# Appendix: Hydrogen enhancement of acceptor solubility

Hydrogen dissolved as the donor H⁺ raises the equilibrium density of acceptors in an oxide in two ways. It shifts the Fermi level, which favours the charged acceptor, and it binds to acceptors in neutral complexes. This appendix treats nitrogen on oxygen sites in ZnO grown with ammonia. The quantity sought is the total nitrogen density $N_A$, compared with the density at the same temperature, the same nitrogen and oxygen chemical potentials and no hydrogen.

## Premises and conventions

The crystal is in equilibrium with reservoirs that fix the chemical potentials $\mu_{\rm N}$, $\mu_{\rm O}$ and $\mu_{\rm H}$. Ammonia enters the model through $\mu_{\rm N}$ and $\mu_{\rm H}$. Square brackets denote number densities at the growth temperature $T$, and $p$ is the hole density at that temperature.

The model has these further premises:

- An isolated acceptor is singly ionised, A⁻. Dissolved hydrogen is H⁺. A complex of the two, AH, is neutral.
- Electrons and all other charged defects are left out of the charge balance.
- Holes are non-degenerate, so $p=N_v\exp[-(E_F-E_v)/k_BT]$, with $N_v$ the effective density of states, $E_v$ the valence-band edge and $E_F$ the Fermi level.
- Each oxygen site, of density $N_{\rm O}$, has $m$ equivalent hydrogen positions of its own, and these hold at most one H⁺ together. A proton in a position belonging to an acceptor site forms a complex. Defects on different sites do not interact.

The binding free energy $E_b$ is counted positive for attraction. It refers to a proton in one given position at the acceptor, relative to a separated pair.

An oxygen site with its hydrogen positions has four states. Relative to the undisturbed site, the isolated defects have the weights

$$
z_A=\exp\!\left[\frac{\mu_{\rm N}-\mu_{\rm O}+E_F-g_A}{k_BT}\right],\qquad
z_H=m\exp\!\left[\frac{\mu_{\rm H}-E_F-g_H}{k_BT}\right],
$$

where $g_A$ and $g_H$ are the defect free energies without the entropy of placing the defects. The sum over states is

$$
Z=1+z_A+z_H+z_Az_H\,e^{E_b/k_BT}. \tag{1}
$$

In the dilute limit $Z\to1$, the density of each defect is $N_{\rm O}$ times its weight. The Fermi level then cancels from the two combinations

$$
a=[{\rm A}^-]\,p,\qquad h=\frac{[{\rm H}^+]}{p}. \tag{2}
$$

Both are constants at fixed temperature and chemical potentials. The constant $a$ has the dimension of a density squared, and $h$ is a pure number that measures the hydrogen supply.

## Wrong attempt: total nitrogen without complexes

**This attempt is wrong. Its answer for the total nitrogen density must not be used.**

**Step W1.** The charged species obey

$$
[{\rm A}^-]=[{\rm H}^+]+p .
$$

**Step W2.** Inserting the constants of (2) gives $a/p=(1+h)p$, and hence

$$
p=\sqrt{\frac{a}{1+h}},\qquad [{\rm A}^-]=\sqrt{a(1+h)} .
$$

**Step W3.** All nitrogen is taken to be present as isolated acceptors:

$$
N_A=[{\rm A}^-] .
$$

**Step W4.** Without hydrogen, $h=0$ and $N_A=\sqrt a$. The attempt therefore concludes that hydrogen multiplies the total nitrogen density by

$$
\frac{N_A(h)}{N_A(0)}=\sqrt{1+h}\qquad\text{(wrong)},
$$

and that the total nitrogen density rises by the same factor by which the hole density falls.

## The symptom

The attempt contains A⁻ and H⁺ at finite densities but no AH. This can be tested against the reaction

$$
{\rm A}^-+{\rm H}^+\rightleftharpoons{\rm AH}.
$$

For dilute species, the chemical potential of each one contains $k_BT$ times the logarithm of its density. The free-energy change per complex formed is therefore

$$
\Delta G=k_BT\ln\frac{[{\rm AH}]}{K[{\rm A}^-][{\rm H}^+]}, \tag{3}
$$

where $K$ is the equilibrium constant of the reaction, with the dimension of a volume. For finite $E_b$, $K$ is positive. As $[{\rm AH}]\to0$ at finite $[{\rm A}^-]$ and $[{\rm H}^+]$, $\Delta G\to-\infty$. The state described by the attempt would thus lower its free energy by forming complexes, which contradicts the premise of equilibrium.

Charge balance does not reveal the omission. A neutral complex adds equal amounts of positive and negative charge, so step W1 is satisfied whatever the value of $[{\rm AH}]$. The test that fails is the balance of the association reaction.

## The faulty line

The faulty line is **step W3**. It equates a count of nitrogen atoms with a count of negative charges. The correct count is

$$
N_A=[{\rm A}^-]+[{\rm AH}]. \tag{4}
$$

Steps W1 and W2 stand under the stated premises. Step W4 inherits the error of W3.

## Mended derivation

### The association constant

The last term of (1) is the weight of the complex. In the dilute limit,

$$
[{\rm AH}]=N_{\rm O}z_Az_H\,e^{E_b/k_BT},\qquad
[{\rm A}^-]=N_{\rm O}z_A,\qquad
[{\rm H}^+]=N_{\rm O}z_H .
$$

Dividing the first density by the product of the other two gives

$$
K=\frac{[{\rm AH}]}{[{\rm A}^-][{\rm H}^+]}=\frac{e^{E_b/k_BT}}{N_{\rm O}}. \tag{5}
$$

The number $m$ cancels because an acceptor site and an ordinary oxygen site offer the same number of positions.

### The isolated defects

The complex carries no charge, so neutrality remains $[{\rm A}^-]=[{\rm H}^+]+p$. With (2) it gives

$$
p=\sqrt{\frac{a}{1+h}},\qquad
[{\rm A}^-]=\sqrt{a(1+h)},\qquad
[{\rm H}^+]=h\sqrt{\frac{a}{1+h}}. \tag{6}
$$

Hydrogen thus raises the density of isolated acceptors and lowers the growth-time hole density by the same factor, $\sqrt{1+h}$. The Fermi level rises by

$$
\Delta E_F=\tfrac12k_BT\ln(1+h),
$$

and the formation energy of A⁻ falls by this amount.

### The complexes and the total

The product of the two isolated densities is free of the Fermi level:

$$
[{\rm A}^-][{\rm H}^+]=\frac ap\,hp=ah .
$$

Equation (5) then yields

$$
[{\rm AH}]=Kah. \tag{7}
$$

The total nitrogen density is

$$
\boxed{N_A=\sqrt{a(1+h)}+Kah} \tag{8}
$$

With the dimensionless parameter $\kappa=K\sqrt a$, the enhancement relative to growth without hydrogen is

$$
\frac{N_A(h)}{N_A(0)}=\sqrt{1+h}+\kappa h. \tag{9}
$$

For $h>0$ this exceeds $\sqrt{1+h}$. The equality of the two factors therefore holds for isolated acceptors, and it does not hold for total nitrogen.

The total hydrogen density follows in the same way:

$$
N_H=h\sqrt{\frac{a}{1+h}}+Kah. \tag{10}
$$

Subtracting (10) from (8) leaves $N_A-N_H=p$. Complexes add equally to both totals and leave their difference unchanged.

### Check by a thermodynamic potential

In the dilute limit the grand potential per volume, divided by $-k_BT$, is the sum of the densities of defects and holes. As a function of a trial hole density $x$ it reads

$$
\omega(x)=\frac ax+hx+x+Kah .
$$

The condition $d\omega/dx=0$ gives $a/x^2=1+h$, which is the neutrality condition. Inserting this $x$ gives

$$
\omega=2\sqrt{a(1+h)}+Kah .
$$

At fixed temperature, $a$ is proportional to $\exp(\mu_{\rm N}/k_BT)$ and $h$ to $\exp(\mu_{\rm H}/k_BT)$. The total densities must therefore be

$$
N_A=a\frac{\partial\omega}{\partial a},\qquad N_H=h\frac{\partial\omega}{\partial h}.
$$

Carrying out the derivatives reproduces (8) and (10), including the full term $Kah$ in each.

## Size of the error for nitrogen in ZnO

The wurtzite cell has volume $\sqrt3\,a_0^2c_0/2$ and contains two oxygen sites, so

$$
N_{\rm O}=\frac{4}{\sqrt3\,a_0^2c_0}.
$$

The compiled room-temperature lattice constants $a_0$ = 3.25 Å and $c_0$ = 5.207 Å (arXiv:1206.3780) give $N_{\rm O}$ = 4.20 × 10²² cm$^{-3}$. The model uses this site density at the growth temperature of 900 K as well.

Three parameters are assumed: a hydrogen-free acceptor density $\sqrt a$ = 10¹⁷ cm$^{-3}$, a hydrogen parameter $h$ = 100, and a binding free energy $E_b$ = 0.8 eV. The densities below are results of this model. Equation (5) gives $K$ = 7.19 × 10⁻¹⁹ cm$^3$, and hence $\kappa$ = 0.0719.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Hole density $p$ (cm$^{-3}$) | 9.95 × 10¹⁵ | 9.95 × 10¹⁵ |
| Isolated acceptors $[{\rm A}^-]$ (cm$^{-3}$) | 1.00 × 10¹⁸ | 1.00 × 10¹⁸ |
| Complexes $[{\rm AH}]$ (cm$^{-3}$) | 0 | 7.19 × 10¹⁷ |
| Total nitrogen $N_A$ (cm$^{-3}$) | 1.00 × 10¹⁸ | 1.72 × 10¹⁸ |
| Total hydrogen $N_H$ (cm$^{-3}$) | 9.95 × 10¹⁷ | 1.71 × 10¹⁸ |
| Enhancement of total nitrogen | 10.0 | 17.2 |

The Fermi level rises by 0.179 eV relative to growth without hydrogen. The attempt accounts for this shift but misses 41.7 % of the nitrogen. The mended total is 1.72 times the attempted one.

The difference matters when hydrogen is later removed. If all hydrogen leaves and all nitrogen stays on its oxygen sites, the density of hydrogen-free acceptors becomes $N_A$. In the model it rises from 1.00 × 10¹⁸ to 1.72 × 10¹⁸ cm$^{-3}$, whereas the attempt predicts no change.

### Dependence on the hydrogen supply

The fraction of nitrogen missed by the attempt is

$$
\delta=\frac{[{\rm AH}]}{N_A}=\frac{\kappa h}{\sqrt{1+h}+\kappa h}. \tag{11}
$$

It increases with $h$, because $h/\sqrt{1+h}$ does. The next table keeps $\sqrt a$, $E_b$ and $T$ fixed and uses assumed values of $h$.

| $h$ | $\sqrt{1+h}$ | $N_A(h)/N_A(0)$ | Missed nitrogen $\delta$ (%) |
|---:|---:|---:|---:|
| 1 | 1.41 | 1.49 | 4.84 |
| 10 | 3.32 | 4.04 | 17.8 |
| 100 | 10.0 | 17.2 | 41.7 |
| 1000 | 31.6 | 104 | 69.4 |

Complexes and isolated acceptors are equally numerous when $\kappa h=\sqrt{1+h}$. Squaring gives $\kappa^2h^2-h-1=0$, whose positive root is

$$
h_*=\frac{1+\sqrt{1+4\kappa^2}}{2\kappa^2}. \tag{12}
$$

For the assumed parameters, $h_*$ = 194. The chosen supply lies below this value, so isolated acceptors are still the majority.

The total nitrogen density stays close to that of the isolated acceptors at small $h$ and approaches that of the complexes at large $h$, with the two contributions crossing at $h_*$. The plot shows the three densities, each divided by $N_A(0)$, against the hydrogen parameter $h$ at fixed $T$ = 900 K, $\sqrt a$ = 10¹⁷ cm$^{-3}$ and $E_b$ = 0.8 eV. The curve for isolated acceptors is also the total given by the wrong attempt.

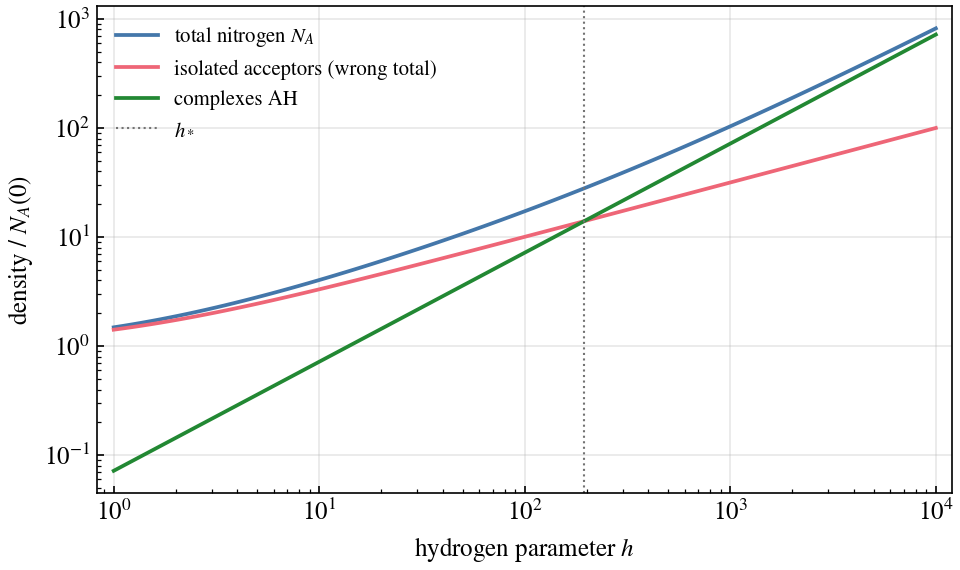

The logarithmic slope gives a second way to tell the two answers apart. The attempt yields

$$
\frac{d\ln[{\rm A}^-]}{d\ln h}=\frac{h}{2(1+h)}<\frac12,
$$

while (8) yields

$$
\frac{d\ln N_A}{d\ln h}=
\frac{h/(2\sqrt{1+h})+\kappa h}{\sqrt{1+h}+\kappa h}. \tag{13}
$$

For $\kappa>0$ the slope in (13) tends to 1 as $h\to\infty$. At $h$ = 100 it is 0.706, which already exceeds the bound of 1/2 set by the attempt.

### Dependence on the binding free energy

The binding free energy enters $K$ exponentially. The following table keeps $h$ = 100 and varies the assumed $E_b$ at fixed $\sqrt a$ and $T$.

| $E_b$ (eV) | $[{\rm AH}]$ (cm$^{-3}$) | $N_A$ (cm$^{-3}$) | Missed nitrogen $\delta$ (%) |
|---:|---:|---:|---:|
| 0.6 | 5.45 × 10¹⁶ | 1.06 × 10¹⁸ | 5.15 |
| 0.8 | 7.19 × 10¹⁷ | 1.72 × 10¹⁸ | 41.7 |
| 1.0 | 9.48 × 10¹⁸ | 1.05 × 10¹⁹ | 90.4 |

Half of the nitrogen is bound in complexes when $Kah=\sqrt{a(1+h)}$. With (5), this condition becomes

$$
E_{1/2}=k_BT\ln\frac{N_{\rm O}\sqrt{1+h}}{h\sqrt a}, \tag{14}
$$

which gives 0.826 eV at $h$ = 100. Above this binding free energy the attempt misses more than half of the nitrogen.

### Check of the dilute limit

The dilute densities require $Z-1\ll1$. For every entry in the tables, the sum $([{\rm A}^-]+[{\rm H}^+]+[{\rm AH}])/N_{\rm O}$, which equals $Z-1$ when the dilute densities are inserted, is below 1/1000. Solving neutrality with the full $Z$ of (1) at the main parameter set changes $N_A$ by less than one part in a thousand. The missing nitrogen is therefore a consequence of the omitted complexes, and not of the dilute approximation.